Transistor glow in a light-guiding silicon layer: working notes

I want the rate at which one pixel absorbs glow that has travelled sideways through the silicon from an output amplifier. I build it from the fate of one photon, then add up directions, depth and pixel area.

Premises and symbols

The silicon layer has parallel faces and thickness d. Seen from above, the amplifier is a point at r = 0. It launches on average R guided photons per second, with every in-plane direction equally likely. The photons travel in straight lines as seen from above.

α is the absorption probability per unit in-plane distance, in the limit of a short distance. It has the same value at every place and for every guided photon. All absorption takes place in the silicon. I exclude scattering, leakage through the faces and reflection from the chip edge.

A is the area of a pixel seen from above, and the pixel takes in the full depth of the layer. I write p for the mean number of photons it absorbs per second.

Problem 1. One photon, one direction

What is the probability that a guided photon reaches distance r? How does α follow from the bulk absorption coefficient β of the silicon if the photon zigzags at an angle θ to the plane of the layer?

Solution

I cut the distance r into n equal steps. For large n the photon survives one step with probability 1 − αr/n. Absorption in one step does not depend on the earlier steps, so the probabilities multiply:

S(r) = lim (n → ∞) (1 − αr/n)ⁿ = exp(−αr).

For the second part I unfold the zigzag. Lossless specular reflection from parallel faces reverses the vertical part of the motion and leaves the in-plane part as it was. The direction seen from above is therefore preserved, and so is the size of θ. While the photon advances by r in the plane, it covers a path of length r/cos θ in the silicon. Its survival probability is exp(−βr/cos θ), which gives

α = β/cos θ.

For a photon that travels parallel to the faces, θ = 0 and α = β.

Problem 2. From one direction to the whole plane

How many photons per second cross a circle of radius r around the amplifier? How many are absorbed per second and per unit area of the layer, seen from above?

Solution

Every photon that survives to r crosses the circle once, because its path is radial and nothing sends it back. The crossing rate is

N(r) = R exp(−αr).

Between r and r + dr the crossing rate falls by

−dN = αR exp(−αr) dr.

These photons are absorbed in a ring of area 2πr dr. Since all directions are equally likely, the absorption is spread evenly around the ring. I divide the lost rate by the ring area and get the areal absorption rate

g(r) = Rα exp(−αr)/(2πr).

The two factors that depend on r have separate origins. The factor 1/r comes from the growing circumference, and the exponential comes from absorption on the way.

I check the bookkeeping by summing over a layer without edges:

∫₀^∞ g(r) 2πr dr = R ∫₀^∞ α exp(−αr) dr = R.

Every launched photon is absorbed somewhere, as the premises demand. The density g diverges at r = 0, but the absorbed rate inside a circle of radius r stays finite. It is R[1 − exp(−αr)].

Problem 3. Where the thickness goes

A thicker layer spreads the same photons over a taller cylinder, so the flux through each unit of vertical area is lower. Does a pixel then absorb less?

Solution

I first let the light fill the depth evenly. The cylinder of radius r has the vertical area 2πrd, so the flux through it is

F(r) = R exp(−αr)/(2πrd).

The absorption rate per unit volume is αF. A small pixel has the volume Ad, and the product is

p = αF · Ad = RαA exp(−αr)/(2πr).

The thickness cancels. The flux falls as 1/d, while the absorbing volume under the pixel grows as d.

The light need not fill the depth evenly. Let w(z) dz be the share of the local absorption that falls between the depths z and z + dz, with ∫₀^d w(z) dz = 1. The volume absorption rate is then g(r)w(z), and integration over the depth gives

∫₀^d g(r)w(z) dz = g(r).

As an example I take w(z) = (2/d) sin²(πz/d). It vanishes at both faces and peaks at mid-depth, and its integral over the layer is 1. The pixel result is the same as for even filling.

The independence from d holds at fixed R, α and A. If a new thickness changes the number of photons that enter the guide, the change enters p through R. If it changes the absorption per unit in-plane distance, it enters through α.

Problem 4. How small is a small pixel?

In Problem 3 I used the value of g at one point for the whole pixel. For a square pixel of side a, centred at distance r from the amplifier, what is the leading correction?

Solution

The absorbed rate is the integral of g over the square. I write G(ρ) = exp(−αρ)/ρ, where ρ is the distance from the amplifier, and expand G about the pixel centre in the offsets x and y along the sides. Averages over the square give

⟨x⟩ = ⟨y⟩ = ⟨xy⟩ = 0,
⟨x²⟩ = ⟨y²⟩ = a²/12.

The third-order terms also average to zero, because the square is symmetric under inversion through its centre. What remains is

⟨G⟩ = G + (a²/24)(∂²G/∂x² + ∂²G/∂y²) + terms of order a⁴.

For a function of ρ alone, the sum of the second derivatives is G″ + G′/ρ. With

G′ = −exp(−αρ)(α/ρ + 1/ρ²),
G″ = exp(−αρ)(α²/ρ + 2α/ρ² + 2/ρ³),

I find at ρ = r

G″ + G′/r = G(α² + α/r + 1/r²).

The pixel rate is therefore

p = [RαA exp(−αr)/(2πr)] (1 + ε), with A = a² and

ε = (a²/24)(α² + α/r + 1/r²) to leading order.

The orientation of the square has dropped out at this order. Each term of ε is positive, so the point formula lies slightly below the integrated rate when the leading term dominates. The correction is small when a ≪ r and αa ≪ 1. These two conditions define a small pixel.

To test the expansion I choose a deliberately coarse square with a/r = 0.1, and αr = 0.400. Numerical integration over the square gives a relative excess of 6.49 × 10⁻⁴ over the point formula. The expression for ε gives 6.50 × 10⁻⁴.

Problem 5. Which absorption coefficient hurts a given pixel most?

Weakly absorbed light reaches a distant pixel but passes through it. Strongly absorbed light dies on the way. At fixed R, A and r, which α gives the largest p?

Solution

The dependence on α sits in the product α exp(−αr). Its derivative is

d/dα [α exp(−αr)] = (1 − αr) exp(−αr).

This is positive for αr < 1 and negative for αr > 1. The maximum therefore lies at

α = 1/r,

where the mean distance to absorption equals the distance to the pixel. Inserting it gives the ceiling

p_max = RA/(2πe r²),

with e the base of the natural logarithm. For a given guided photon rate, no choice of α can make a small pixel at r absorb more than this.

The same derivative tells me how an error in α passes into p. For a small relative change δα/α,

δp/p = (1 − αr) δα/α.

At the maximum the first-order sensitivity vanishes.

Problem 6. Reading α from two pixels

Two small pixels of equal area lie at distances r₁ and r₂ from the amplifier. Their glow rates p₁ and p₂ are known after the thermal dark rate has been subtracted. How do I get α without knowing R?

Solution

In the ratio of the two rates, R, α as a prefactor, and A cancel:

p₁/p₂ = (r₂/r₁) exp[α(r₂ − r₁)].

I multiply by r₁/r₂, take the logarithm and divide by the separation:

α = ln[r₁p₁/(r₂p₂)]/(r₂ − r₁).

The quantity to plot is thus ln(rp) against r. It is a straight line of slope −α. The plain logarithm of p has the slope

d(ln p)/dr = −α − 1/r,

so a fit of a bare exponential to the glow would return an α that is too large. The spurious part is the geometric term 1/r.

The same cancellation works if both pixels collect the same fraction of their photogenerated electrons. That common fraction drops out of p₁/p₂ together with R.

Problem 7. Glow of 1100 nm at 1 mm

An output amplifier glows at a vacuum wavelength of 1100 nm. A square pixel of side 10 µm lies 1 mm away, and the exposure lasts 600 s. What glow signal does the pixel collect?

I work with a model layer. Its in-plane absorption coefficient is assumed to be α = 4 cm⁻¹, and the glow power launched into the guide is assumed to be 10⁻¹⁵ W. I also assume that each absorbed photon gives one collected electron.

Solution

First I turn power into photons. The photon energy is

hc/λ = 1.13 eV,

with λ the vacuum wavelength. The guided photon rate is the power divided by this energy:

R = 5540 s⁻¹.

Next comes survival. Here αr = 0.400, so a share exp(−αr) = 0.670 of the guided photons gets as far as the pixel's distance. The remaining share, 0.330, has been absorbed closer to the amplifier.

The pixel area is A = 100 µm². The absorbed rate follows:

p = RαA exp(−αr)/(2πr) = 0.0236 photons per second.

I check that the pixel counts as small. The leading correction from Problem 4 is ε = 6.50 × 10⁻⁶, so the point formula serves at the three figures printed here.

Over the exposure the mean glow signal is

pt = 14.2 electrons.

If the amplifier emits its photons independently at a constant mean rate, the emissions form a Poisson process. Each photon then meets its own independent fate, and the selected events in the pixel are again Poisson distributed. The standard deviation of the glow signal is the square root of its mean, 3.77 electrons. Subtracting the known mean removes the offset and leaves this noise in place.

The profile around the pixel, for the same model layer and pixel area, is:

Distance (mm) | share surviving | absorbed photons per second
0.5 | 0.819 | 0.0577
1 | 0.670 | 0.0236
2 | 0.449 | 0.00792

From the first row to the last, the rate falls by a factor of 7.29. Geometry contributes a factor of 4, and absorption contributes 1.82. Putting the first and last rates into the formula of Problem 6 returns α = 4 cm⁻¹, the value I put in.

Finally I ask how much the answer leans on the assumed α. By Problem 5, the worst coefficient for this distance is 1/r = 10 cm⁻¹. The assumed value lies below it, and the pixel receives a share 0.729 of the ceiling p_max. The sensitivity factor is 1 − αr = 0.600. A small relative increase of α therefore raises p by this fraction of that relative increase: the gain in absorption inside the pixel outweighs the extra loss on the way.

The plot below shows p against α for the three distances of the table, with the guided power held at 10⁻¹⁵ W, the wavelength at 1100 nm and the pixel side at 10 µm. The maximum moves from α = 20 cm⁻¹ at 0.5 mm to 5 cm⁻¹ at 2 mm, and it becomes lower with distance. At the assumed α all three curves are still rising, the farthest one only slightly.

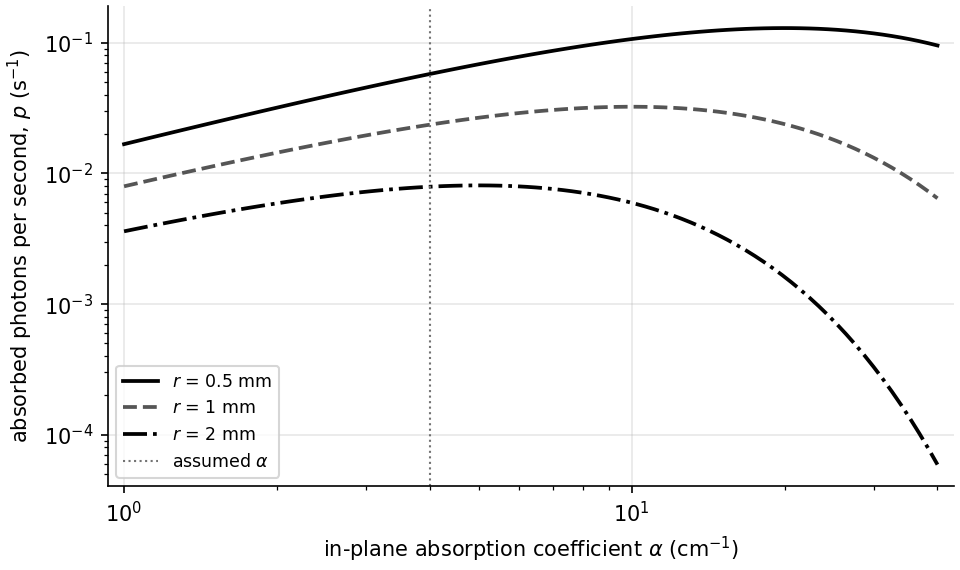

The rate is proportional to the assumed guided power, so another power rescales every rate in the table by the same factor. The thickness of the layer was never needed. At fixed guided photon rate and fixed in-plane absorption coefficient, the result for the pixel is

p = RαA exp(−αr)/(2πr).